# Epitaxial relaxation of a clamped film

## Problem and conventions

A single-crystal film is bonded to a flat, rigid substrate. The substrate fixes the in-plane lattice of the film, and the upper surface carries no load. The unknowns are the strain along the normal, the in-plane stress and the stored elastic energy.

The reference state is the stress-free bulk crystal of the film material. The unit normal of the film is $\mathbf n$. The film axes $x,y$ lie in the plane and $z$ points along $\mathbf n$; the Cartesian crystal axes are numbered 1, 2, 3. The tensor $P=\mathbb 1-\mathbf n\otimes\mathbf n$ projects onto the film plane. Repeated indices $i,j,k,l$ are summed, and $X:Y=X_{ij}Y_{ij}$. Tensile strain and tensile stress are positive.

The interface is coherent: each in-plane lattice vector of the film is scaled by the same factor $1+e$, with

$$e=\frac{a_s-a_f}{a_f},$$

where $a_f$ and $a_s$ are the stress-free in-plane lattice constants of film and substrate. For a displacement field $\mathbf u$ we use the small strain $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, so shear components are half the engineering shears. The clamp reads

$$\varepsilon_{xx}=\varepsilon_{yy}=e,\qquad \varepsilon_{xy}=0. \tag{1}$$

The film is linearly elastic, with stress $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$ and energy $w=\tfrac12\,\varepsilon:C:\varepsilon$ per unit reference volume. The Voigt constants are $C_{11}=C_{1111}$, $C_{12}=C_{1122}$, $C_{13}=C_{1133}$, $C_{33}=C_{3333}$ and $C_{44}=C_{2323}$. They are relaxed-ion constants: at each strain the atoms inside the cell sit at their energy minimum. No macroscopic electric field acts in the film. The crystal is stable, meaning that $w>0$ for every non-zero strain.

For a cubic crystal, referred to its cube axes,

$$w=\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})+2C_{44}(\varepsilon_{23}^2+\varepsilon_{31}^2+\varepsilon_{12}^2), \tag{2}$$

and we abbreviate $K=C_{11}+2C_{12}$. For a hexagonal crystal with axis 3 normal to the basal plane,

$$w=\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2)+C_{12}\varepsilon_{11}\varepsilon_{22}+C_{13}(\varepsilon_{11}+\varepsilon_{22})\varepsilon_{33}+\tfrac12C_{33}\varepsilon_{33}^2+2C_{44}(\varepsilon_{23}^2+\varepsilon_{31}^2)+(C_{11}-C_{12})\varepsilon_{12}^2. \tag{3}$$

## Result

For the three orientations in the table, the relaxed film has no shear strain in the film axes, and

$$\varepsilon_{zz}=-De,\qquad \sigma_{xx}=\sigma_{yy}=Me,\qquad w=Me^2. \tag{4}$$

The relaxation ratio $D$ and the biaxial modulus $M$ are:

| Film | $D$ | $M$ |
|---|---|---|
| cubic (001) | $\dfrac{2C_{12}}{C_{11}}$ | $C_{11}+C_{12}-\dfrac{2C_{12}^2}{C_{11}}$ |
| cubic (111) | $\dfrac{2(C_{11}+2C_{12}-2C_{44})}{C_{11}+2C_{12}+4C_{44}}$ | $\dfrac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}$ |
| hexagonal, basal plane | $\dfrac{2C_{13}}{C_{33}}$ | $C_{11}+C_{12}-\dfrac{2C_{13}^2}{C_{33}}$ |

## Route 1: minimise the energy over the free cell vector

### Coordinates that satisfy the constraint

Represent the interior of the film by a periodic cell. Its vectors $\mathbf a_1,\mathbf a_2$ lie in the plane and span an area $A$. The third vector has height $d=\mathbf a_3\cdot\mathbf n>0$, so the reference volume is $Ad$.

A homogeneous deformation maps each cell vector $\mathbf a$ to $(\mathbb 1+G)\mathbf a$, where $G$ is the displacement gradient. The clamp requires $G\mathbf a_1=e\,\mathbf a_1$ and $G\mathbf a_2=e\,\mathbf a_2$. This fixes the action of $G$ on the plane and leaves the vector $\mathbf b=G\mathbf n$ free. Hence $G=eP+\mathbf b\otimes\mathbf n$, and its symmetric part is

$$\varepsilon=eP+\tfrac12(\mathbf b\otimes\mathbf n+\mathbf n\otimes\mathbf b). \tag{5}$$

In the film axes, $\varepsilon_{zz}=b_z$, $\varepsilon_{xz}=b_x/2$ and $\varepsilon_{yz}=b_y/2$. Every $\mathbf b$ satisfies (1), so the constrained problem has become an unconstrained one in three variables. The deformed third vector is

$$\mathbf a_3'=\mathbf a_3+eP\mathbf a_3+d\,\mathbf b.$$

Thus $b_z$ is the relative change of the cell height, and $b_x,b_y$ tilt the cell.

### Gradient and Hessian

A change $\delta\mathbf b$ changes the energy density by $\delta w=\sigma:\delta\varepsilon=\sigma_{ij}n_j\,\delta b_i$, where the symmetry of $\sigma$ has merged the two halves of (5). With the cell energy $E=Ad\,w$ and the traction $\mathbf t=\sigma\mathbf n$,

$$\frac{\partial w}{\partial\mathbf b}=\mathbf t,\qquad \frac{\partial E}{\partial\mathbf a_3'}=A\,\mathbf t. \tag{6}$$

The energy is therefore stationary when the three components $\sigma_{xz},\sigma_{yz},\sigma_{zz}$ vanish. The in-plane stresses do not appear in this gradient; they are the reactions that hold the constraint.

Inserting (5) into $w$ gives a quadratic function of $\mathbf b$,

$$w=\tfrac12e^2\,P:C:P+e\,\mathbf g\cdot\mathbf b+\tfrac12\,\mathbf b\cdot\Gamma\mathbf b,\qquad g_i=C_{ijkl}n_jP_{kl},\qquad \Gamma_{ik}=C_{ijkl}n_jn_l.$$

The last term is the energy of the strain (5) at $e=0$. That strain is non-zero whenever $\mathbf b\neq0$, so stability makes the Hessian $\Gamma$ positive definite. Completing the square,

$$w=w_*+\tfrac12(\mathbf b-\mathbf b_*)\cdot\Gamma(\mathbf b-\mathbf b_*), \tag{7}$$

$$\mathbf b_*=-e\,\Gamma^{-1}\mathbf g,\qquad w_*=\tfrac12e^2\left(P:C:P-\mathbf g\cdot\Gamma^{-1}\mathbf g\right). \tag{8}$$

The minimum exists and is unique for any orientation. Since $\mathbf t=\Gamma(\mathbf b-\mathbf b_*)$, one Newton step $\mathbf b\to\mathbf b-\Gamma^{-1}\mathbf t$ reaches it from any starting cell.

### Cubic (001)

The film axes coincide with the cube axes. Put $\varepsilon_{11}=\varepsilon_{22}=e$, $\varepsilon_{33}=b_z$, $\varepsilon_{31}=b_x/2$, $\varepsilon_{23}=b_y/2$ and $\varepsilon_{12}=0$ into (2):

$$w=(C_{11}+C_{12})e^2+2C_{12}\,e\,b_z+\tfrac12C_{11}b_z^2+\tfrac12C_{44}(b_x^2+b_y^2). \tag{9}$$

The tilt enters as a positive square, so $b_x=b_y=0$ at the minimum. The derivative with respect to $b_z$ is $2C_{12}e+C_{11}b_z$, which vanishes at

$$\varepsilon_{zz}=b_z=-\frac{2C_{12}}{C_{11}}\,e.$$

At this point the term linear in $b_z$ equals $-4C_{12}^2e^2/C_{11}$ and the quadratic term equals $2C_{12}^2e^2/C_{11}$. Their sum with the first term of (9) is

$$w_*=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e^2.$$

### Hexagonal, basal plane

The same strain components, inserted into (3), give

$$w=(C_{11}+C_{12})e^2+2C_{13}\,e\,b_z+\tfrac12C_{33}b_z^2+\tfrac12C_{44}(b_x^2+b_y^2).$$

This is (9) with $C_{13}$ in the coupling term and $C_{33}$ in the curvature along $z$. The tilt vanishes again, and

$$\varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,e,\qquad w_*=\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)e^2.$$

### Cubic (111)

Here $\mathbf n=(1,1,1)/\sqrt3$ in the cube axes, so $P$ has diagonal entries $2/3$ and off-diagonal entries $-1/3$. Write $\mathbf b=b_z\mathbf n+\mathbf p$, where the tilt $\mathbf p$ lies in the plane and therefore obeys $p_1+p_2+p_3=0$. Equation (5) gives

$$\varepsilon_{11}=\frac{2e+b_z}{3}+\frac{p_1}{\sqrt3},\qquad \varepsilon_{23}=\frac{b_z-e}{3}-\frac{p_1}{2\sqrt3},$$

and the other components follow by cyclic permutation. In the three sums of (2), the terms linear in $\mathbf p$ cancel. Squaring $p_1+p_2+p_3=0$ gives $p_1p_2+p_2p_3+p_3p_1=-p^2/2$, with $p=\lvert\mathbf p\rvert$. The sums are then

$$\begin{aligned}
\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2&=\tfrac13(2e+b_z)^2+\tfrac13p^2,\\
\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11}&=\tfrac13(2e+b_z)^2-\tfrac16p^2,\\
\varepsilon_{23}^2+\varepsilon_{31}^2+\varepsilon_{12}^2&=\tfrac13(b_z-e)^2+\tfrac1{12}p^2,
\end{aligned}$$

and the energy density is

$$w=\tfrac16K(2e+b_z)^2+\tfrac23C_{44}(b_z-e)^2+\tfrac16(C_{11}-C_{12}+C_{44})\,p^2. \tag{10}$$

The coefficient of $p^2$ is positive because $\Gamma$ is positive definite, so $\mathbf p=0$. The condition on $b_z$ is $K(2e+b_z)+4C_{44}(b_z-e)=0$, with the solution

$$\varepsilon_{zz}=b_z=-\frac{2(K-2C_{44})}{K+4C_{44}}\,e.$$

At the minimum, $2e+b_z=12C_{44}e/(K+4C_{44})$ and $b_z-e=-3eK/(K+4C_{44})$. Equation (10) becomes

$$w_*=\frac{6(4C_{44}+K)KC_{44}}{(K+4C_{44})^2}\,e^2=\frac{6C_{44}(C_{11}+2C_{12})}{K+4C_{44}}\,e^2.$$

### The in-plane stress

In each case $w_*=Me^2$ with the tabulated $M$. Differentiate along the family of relaxed states, on which $\mathbf t=0$:

$$2Me=\frac{dw_*}{de}=\sigma:P+\mathbf t\cdot\frac{d\mathbf b_*}{de}=\sigma_{xx}+\sigma_{yy}.$$

For cubic (001) and the hexagonal basal plane, the energy and the relaxed strain are unchanged by exchanging axes 1 and 2, so $\sigma_{xx}=\sigma_{yy}$. For (111), the relaxed strain has equal diagonal entries and equal off-diagonal entries in the cube axes, and by (2) so has the stress. Such a tensor is a combination of $P$ and $\mathbf n\otimes\mathbf n$, and $\mathbf t=0$ removes the second part. In all three cases $\sigma_{xx}=\sigma_{yy}=Me$, which completes (4).

## Route 2: balance the forces and invert Hooke's law

### Equilibrium removes three stress components

Treat the film as a continuum filling $0\le z\le h$, unbounded in $x$ and $y$, with no body forces. Each plane of constant $z$ keeps the lateral periodicity imposed at the interface, so the displacement at position $\mathbf r$ is

$$\mathbf u=eP\mathbf r+\mathbf v(z)$$

with an unknown function $\mathbf v$. Condition (1) then holds at every height, and strain and stress are independent of $x$ and $y$.

The equilibrium equations $\partial_j\sigma_{ij}=0$ reduce to $d\sigma_{iz}/dz=0$. The unloaded surface supplies the boundary condition $\sigma_{iz}(h)=0$. Hence

$$\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0\quad\text{throughout the film}. \tag{11}$$

### Uniqueness and symmetry remove two more

Let $S$ be the compliance, the inverse of $C$, so that $\varepsilon=S:\sigma$. By (11), the three in-plane strains are linear functions of the three in-plane stresses. This map is invertible. To see it, suppose a plane stress produced no in-plane strain. Then $\sigma:S:\sigma=\sigma:\varepsilon=0$, and since $S$ is positive definite, $\sigma=0$. Condition (1) therefore determines one stress, the same at every height, and the film is homogeneously strained.

The elastic tensor is unchanged by a rotation about $\mathbf n$ through $\varphi=\pi/2$ for cubic (001), and through $\varphi=2\pi/3$ for cubic (111) and the hexagonal basal plane. Conditions (1) and (11) are unchanged by any rotation about $\mathbf n$. The rotated solution thus solves the same problem, and by uniqueness it equals the original one.

Under that rotation the trace $\sigma_{xx}+\sigma_{yy}$ stays fixed, while the traceless part transforms as

$$\tfrac12(\sigma_{xx}-\sigma_{yy})+i\sigma_{xy}\;\to\;\exp(2i\varphi)\left[\tfrac12(\sigma_{xx}-\sigma_{yy})+i\sigma_{xy}\right].$$

For both angles $\exp(2i\varphi)\neq1$, so the traceless part vanishes. A single number $s$ describes the stress:

$$\sigma=sP. \tag{12}$$

The strain is invariant under the same rotation. The pair $(\varepsilon_{xz},\varepsilon_{yz})$ turns like an in-plane vector through $\varphi$, so it vanishes too. We can therefore write

$$\varepsilon=s\,S:P=s\left(q_\parallel P+q_\perp\,\mathbf n\otimes\mathbf n\right),$$

where $q_\parallel$ and $q_\perp$ are the strains per unit biaxial stress. Matching $sq_\parallel=e$ and reading off $\varepsilon_{zz}=sq_\perp$ gives

$$s=Me,\qquad M=\frac1{q_\parallel},\qquad D=-\frac{q_\perp}{q_\parallel}. \tag{13}$$

### Both cubic orientations at once

In the cube axes, Hooke's law is

$$\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad \sigma_{23}=2C_{44}\varepsilon_{23},$$

with cyclic permutations. It acts on three kinds of symmetric tensor by plain multiplication:

| Kind of strain | Stress divided by strain |
|---|---|
| multiple of $\mathbb 1$ | $K$ |
| diagonal and traceless | $C_{11}-C_{12}$ |
| zero on the diagonal | $2C_{44}$ |

Stability makes all three factors positive. To apply $S$, we split the stress into these kinds and divide each part by its factor. For the stress (12), write

$$P=\tfrac23\,\mathbb 1-Q,\qquad Q=\mathbf n\otimes\mathbf n-\tfrac13\,\mathbb 1.$$

For (001), $Q=\mathrm{diag}(-\tfrac13,-\tfrac13,\tfrac23)$ is diagonal and traceless. For (111), $Q$ has zeros on the diagonal and $\tfrac13$ in every other place. In both cases $Q$ is of a single kind, so $S:Q=Q/\Lambda$ with

$$\Lambda=C_{11}-C_{12}\ \ \text{for (001)},\qquad \Lambda=2C_{44}\ \ \text{for (111)}.$$

Using $\mathbb 1=P+\mathbf n\otimes\mathbf n$ and $Q=-\tfrac13P+\tfrac23\,\mathbf n\otimes\mathbf n$, we obtain

$$S:P=\frac23\,\frac{\mathbb 1}{K}-\frac{Q}{\Lambda},\qquad q_\parallel=\frac13\left(\frac{2}{K}+\frac{1}{\Lambda}\right),\qquad q_\perp=\frac23\left(\frac{1}{K}-\frac{1}{\Lambda}\right).$$

Equation (13) now gives one pair of formulas for both orientations:

$$D=\frac{2(K-\Lambda)}{K+2\Lambda},\qquad M=\frac{3\Lambda K}{K+2\Lambda}. \tag{14}$$

For (001), $K-\Lambda=3C_{12}$ and $K+2\Lambda=3C_{11}$. Then $D=2C_{12}/C_{11}$ and

$$M=\frac{(C_{11}+2C_{12})(C_{11}-C_{12})}{C_{11}}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

For (111), $K-\Lambda=C_{11}+2C_{12}-2C_{44}$ and $K+2\Lambda=C_{11}+2C_{12}+4C_{44}$, while $3\Lambda K=6C_{44}(C_{11}+2C_{12})$. These are the tabulated entries.

At fixed $K$, (14) gives $\partial D/\partial\Lambda=-6(K+2\Lambda)^{-2}K<0$ and $\partial M/\partial\Lambda=3(K+2\Lambda)^{-2}K^2>0$. A cubic crystal with $2C_{44}>C_{11}-C_{12}$ therefore has a larger $M$ and a smaller $D$ on (111) than on (001). The volume strain is $(2-D)e=6\Lambda e/(K+2\Lambda)$, which has the sign of $e$: a compressed film of either orientation loses volume even after relaxing.

### Hexagonal, basal plane

With $\sigma_{11}=\sigma_{22}=s$ and $\sigma_{33}=0$, the 11 and 33 components of Hooke's law, divided by $s$, read

$$1=(C_{11}+C_{12})\,q_\parallel+C_{13}\,q_\perp,\qquad 0=2C_{13}\,q_\parallel+C_{33}\,q_\perp.$$

The determinant of this system is $\Delta=(C_{11}+C_{12})C_{33}-2C_{13}^2$, which is non-zero because $C$ is invertible. The solution is $q_\parallel=C_{33}/\Delta$ and $q_\perp=-2C_{13}/\Delta$. By (13),

$$D=\frac{2C_{13}}{C_{33}},\qquad M=\frac{\Delta}{C_{33}}=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$

### Energy from the work of loading

Raise the in-plane strain reversibly from zero to $e$, keeping the surface unloaded. At the intermediate strain $e'$ the stress is $Me'P$. The motion along the normal does no work, by (11), and the two in-plane directions each contribute $Me'\,de'$ per unit volume. The stored energy density is

$$w=\int_0^e 2Me'\,de'=Me^2,$$

which completes (4) without any use of Route 1.

## Ge on Si(001)

We take a compressive misfit of 4 percent, measured against the Ge lattice constant, so $e$ = −4.0 percent. Coherence and linear elasticity at this strain are premises of the example. The compiled constants of Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015).

They give $D$ = 0.744 and $M$ = 141 GPa. The film expands along the normal by $\varepsilon_{zz}$ = 2.98 percent and carries an in-plane stress of −5.65 GPa. The cubic cell becomes tetragonal, with axial ratio $(1+\varepsilon_{zz})/(1+e)$ = 1.073. The stored energy density is 1.41 meV/Å³. For a model film of assumed thickness $h$ = 1 nm, the energy per area $wh$ is 0.226 J/m².

Since $2C_{44}>C_{11}-C_{12}$ for these constants, a (111) film at the same $e$ has a smaller ratio, $D$ = 0.369, and a larger modulus, $M$ = 183 GPa.

### Choice of constraint

Equation (9) also gives the energy of cells whose height is constrained. Freezing the height means $b_z=0$, which leaves $\sigma_{zz}=2C_{12}e$ and $w=(C_{11}+C_{12})e^2$. Fixing the volume to first order means $b_z=-2e$, which leaves $\sigma_{zz}=-2(C_{11}-C_{12})e$ and $w=3(C_{11}-C_{12})e^2$.

| Cell height | $\varepsilon_{zz}$ (percent) | $\sigma_{zz}$ (GPa) | $w$ (meV/Å³) |
|---|---|---|---|
| frozen | 0 | −3.84 | 1.77 |
| relaxed | 2.98 | 0 | 1.41 |
| set by fixed volume | 8 | 6.48 | 2.43 |

Both constrained cells lie above the relaxed one in energy, and neither satisfies the surface condition. Relaxation releases 20.2 percent of the energy of the frozen cell.

The energy density $w$ of an untilted Ge cell is plotted against $\varepsilon_{zz}=b_z$ at fixed $e$ = −4.0 percent, from (9) for (001) and from (10) for (111). The slope of each parabola is $\sigma_{zz}$, which on (001) vanishes at $\varepsilon_{zz}$ = 2.98 percent, between the frozen and fixed-volume cells. The (111) minimum lies at a smaller strain, 1.48 percent, and a higher energy density, 1.83 meV/Å³, as its smaller $D$ and larger $M$ require.

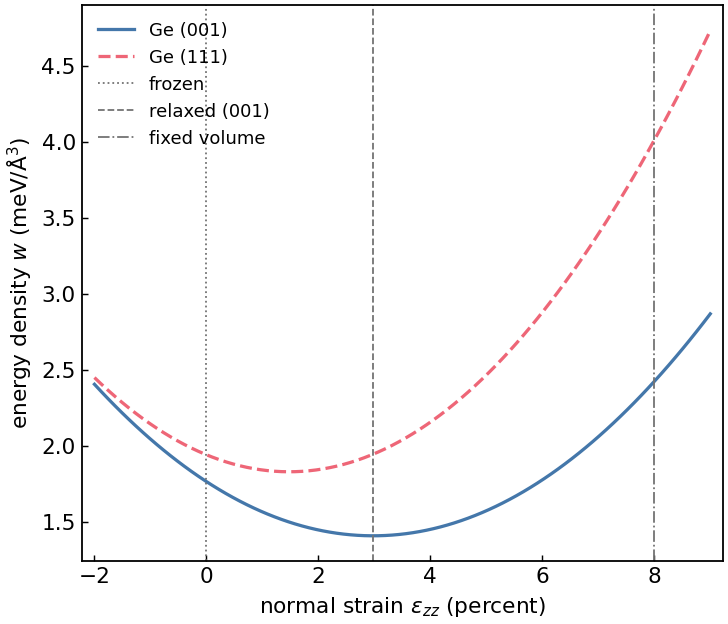

### Stopping criterion

At the minimum the in-plane stress equals $Me$, while the traction (6) vanishes. If an untilted (001) cell is left with a residual $\sigma_{zz}=\tau$, then (7) and (9) give an error $\tau/C_{11}$ in $\varepsilon_{zz}$ and an excess energy density $\tau^2/(2C_{11})$. For $\tau$ = 0.1 GPa these amount to 2.60 percent of the relaxed normal strain and 0.0171 percent of the stored energy density.

### Strain of the substrate

Let a substrate of thickness $H$ stay flat but take up a uniform in-plane strain $e_s$, with no normal traction. To first order the film strain becomes $e+e_s$. Applying (4) to both layers, the energy per area is $Mh(e+e_s)^2+M_sHe_s^2$, where $M_s$ is the biaxial modulus of the substrate. Its minimum lies at

$$e+e_s=\frac{e}{1+\kappa},\qquad \kappa=\frac{Mh}{M_sH}.$$

The compiled Si constants $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $M_s$ = 180 GPa. With an assumed $H$ = 0.5 mm, the model has $\kappa$ = 1.57 × 10⁻⁶. The rigid substrate is the limit $\kappa\to0$.

## What each route assumes

### Premises common to both

- **Coherent, laterally uniform film.** The film is flat and unbounded, contains no dislocations, and has the same imposed strain $e$ in every in-plane direction.
- **Rigid, flat substrate.** The substrate enters (4) through $e$, and its elastic constants do not appear.
- **Linear elasticity about a stress-free state.** A term of third order in the strain added to $w$ would add a term of order $e^2$ to the gradient (6). It would shift $\varepsilon_{zz}$ at order $e^2$ and $w_*$ at order $e^3$, so $D$ and $M$ are the leading coefficients of an expansion in $e$.
- **Bulk, relaxed-ion constants.** The same constants hold at every height, with no surface or interface energy and no macroscopic electric field. As a consequence, $D$ and $M$ do not depend on the thickness.

### Route 1

Route 1 assumes a homogeneous deformation and takes the relaxed state to be the minimum of the energy over the free cell vector. Zero traction is its conclusion, through (6). The cell contains no surface, so a periodic bulk cell with two vectors fixed reproduces the interior of the film.

The minimum requires $\Gamma$ to be positive definite, which is weaker than stability of the crystal. For cubic (001), (9) shows that $C_{11}>0$ and $C_{44}>0$ suffice. A model crystal with $C_{12}>C_{11}>0$ and $C_{44}>0$ meets this condition although its $M$ is negative. A converged constrained relaxation therefore does not establish that the unconstrained crystal is stable.

Route 1 needs no rotational symmetry. Equation (8) holds for any $\mathbf n$ and includes the tilt of the cell.

### Route 2

Route 2 assumes local force balance, an unloaded surface and the lateral periodicity of the interface at every height. Homogeneity along $z$ is its conclusion. Its uniqueness argument uses a positive definite compliance, and its energy follows from reversible loading, with no minimisation.

It also assumes a rotation axis of order three or higher along $\mathbf n$ in the elastic tensor. For a twofold axis $\exp(2i\varphi)=1$, and the argument for (12) is lost.

Cubic (110) shows that (12) can then be false. Take $\mathbf n=(1,1,0)/\sqrt2$ and the strain $\varepsilon=e\,\mathbb 1+\eta\,\mathbf n\otimes\mathbf n$, which has the form (5) with $\mathbf b=(e+\eta)\mathbf n$. The non-zero stresses are

$$\sigma_{11}=\sigma_{22}=Ke+\tfrac12(C_{11}+C_{12})\eta,\qquad \sigma_{33}=Ke+C_{12}\eta,\qquad \sigma_{12}=C_{44}\eta.$$

The traction is $(\sigma_{11}+\sigma_{12})\mathbf n$. It vanishes at $\eta=-2Ke/(C_{11}+C_{12}+2C_{44})$, so this strain is the unique minimum of Route 1. The in-plane normal stresses are $\sigma_{11}-\sigma_{12}$ along $[1\bar10]$ and $\sigma_{33}$ along $[001]$, and they differ by $\tfrac12(C_{11}-C_{12}-2C_{44})\eta$. With the Ge constants and the same $e$, they are −7.76 GPa and −6.22 GPa. An equal strain in all in-plane directions thus produces unequal stresses on (110) whenever $2C_{44}\neq C_{11}-C_{12}$, and the relaxed state is then given by (8).